Quantum correction in a surface-potential core: count the level shift once

Conventions and premises
Q is the magnitude of the electron charge per area, q > 0, and x is the depth below the oxide. All electrons occupy the lowest level of a triangular well with an infinite barrier at x = 0 and uniform field F = Q/ε. Depletion charge is omitted. The classical core needs a surface potential ψc to hold Q; quantisation raises this to ψc + δψ, with

δψ = E₀/q = (a₁/q)(ħ²q²F²/2m)^(1/3), a₁ = 2.338,

where −a₁ is the first zero of the Airy function Ai. Since F ∝ Q, δψ ∝ Q^(2/3). With U = V_G − V_FB − ψc, the gate equation is

U = Q/Cox + δψ(Q). (1)

The subscript m marks values at the potential midpoint, where ψc is the mean of its source and drain values.

Model system
Electrons at a Ge(111) surface, with:
• assumed quantisation mass m = 1.59 mₑ
• ε/ε₀ = 16.2 (compiled value at 300 K, Ioffe Institute)
• assumed midpoint density Qm/q = 5 × 10¹² cm⁻²
• assumed gate oxide of thickness 2 nm and relative permittivity 4

These give δψm = 98.5 mV.

WRONG attempt: do not copy
(a) The level lies E₀ above the band edge at the surface, so the threshold rises by δψm.
(b) The charge sits at a mean depth zm, so 1/Ceff = 1/Cox + zm/ε, with zm = 2E₀/(3qF) taken at the midpoint.
(c) Hence U = δψm + Q/Ceff.
At Q = Qm this gives U = 0.617 V. This answer is wrong.

Symptom
A linearisation must meet its curve at the expansion point. At Qm, equation (1) gives U = 0.551 V, which differs from the attempt.

Faulty line
Line (a). The slope term in (b) already contributes Qm·zm/ε = 2δψm/3 at the midpoint. Adding the full δψm counts that part twice.

Mended derivation
1. Differentiate δψ ∝ Q^(2/3) at the midpoint:
dδψ/dQ = 2δψm/(3Qm).

2. Draw the tangent:
δψ(Q) ≈ δψm + [2δψm/(3Qm)](Q − Qm) = δψm/3 + [2δψm/(3Qm)]Q.

3. Identify the slope. By the Hellmann–Feynman theorem, dE₀/dF = q⟨x⟩. As E₀ ∝ F^(2/3), the centroid is z = ⟨x⟩ = 2E₀/(3qF). With Qm = εFm, the slope is therefore zm/ε.

4. Insert the tangent in (1):
U = δψm/3 + Q/Ceff,
1/Ceff = 1/Cox + 2δψm/(3Qm) = 1/Cox + zm/ε.

The core thus keeps its form: replace Cox by Ceff and raise V_FB by δψm/3. Here zm = 1.18 nm and the remaining shift is 32.8 mV. At Qm the line now returns U = 0.551 V, in agreement with (1).

The plot below shows the level shift δψ(Q) for m = 1.59 mₑ and ε/ε₀ = 16.2, together with its tangent at Qm/q = 5 × 10¹² cm⁻² and the shift implied by line (c) of the wrong attempt. The tangent touches the curve at the midpoint, whereas the wrong line runs parallel to the tangent, higher by 2δψm/3 = 65.7 mV.

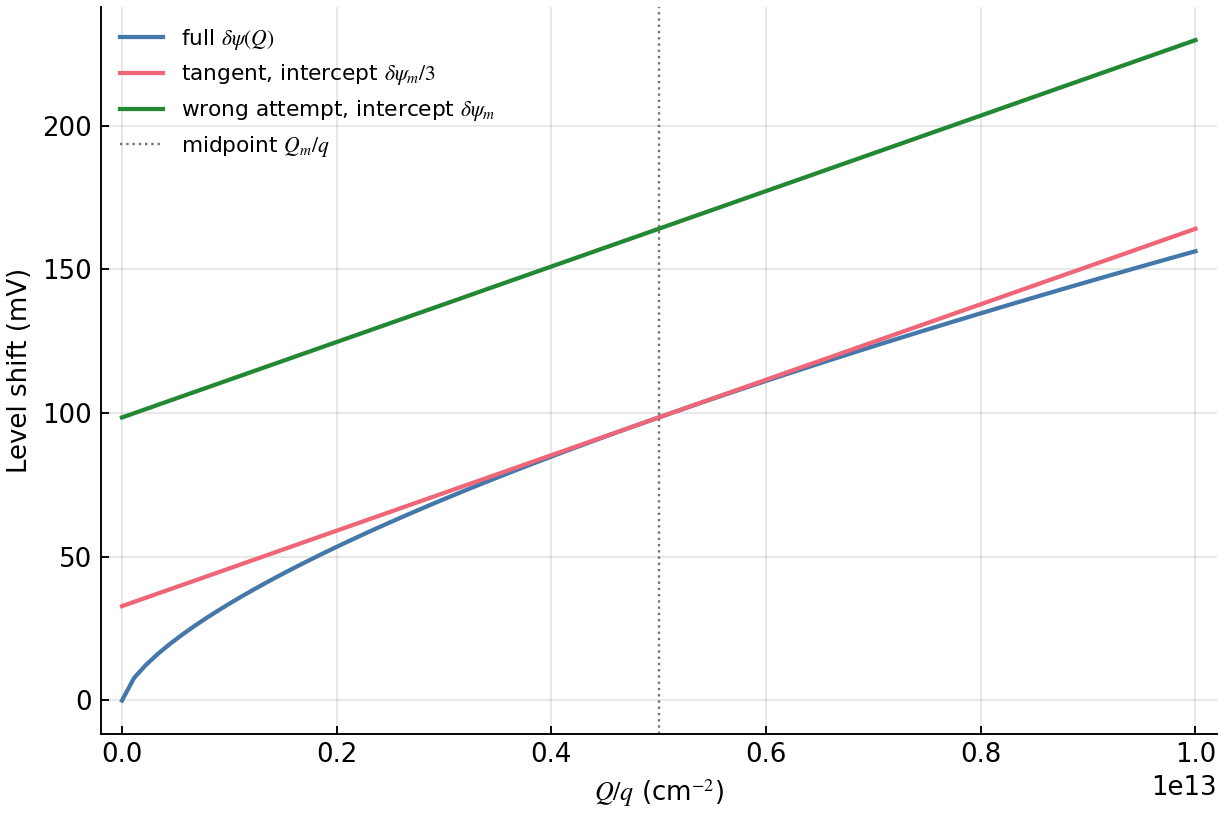

Size of the error
At fixed charge, the attempt asks for too much gate voltage by

ΔU = 2δψm/3 = 65.7 mV.

At the fixed U that belongs to Qm, line (c) gives Q = Qm·Ceff/Cox. The charge is too small by the fraction

1 − Ceff/Cox = 12.7 %.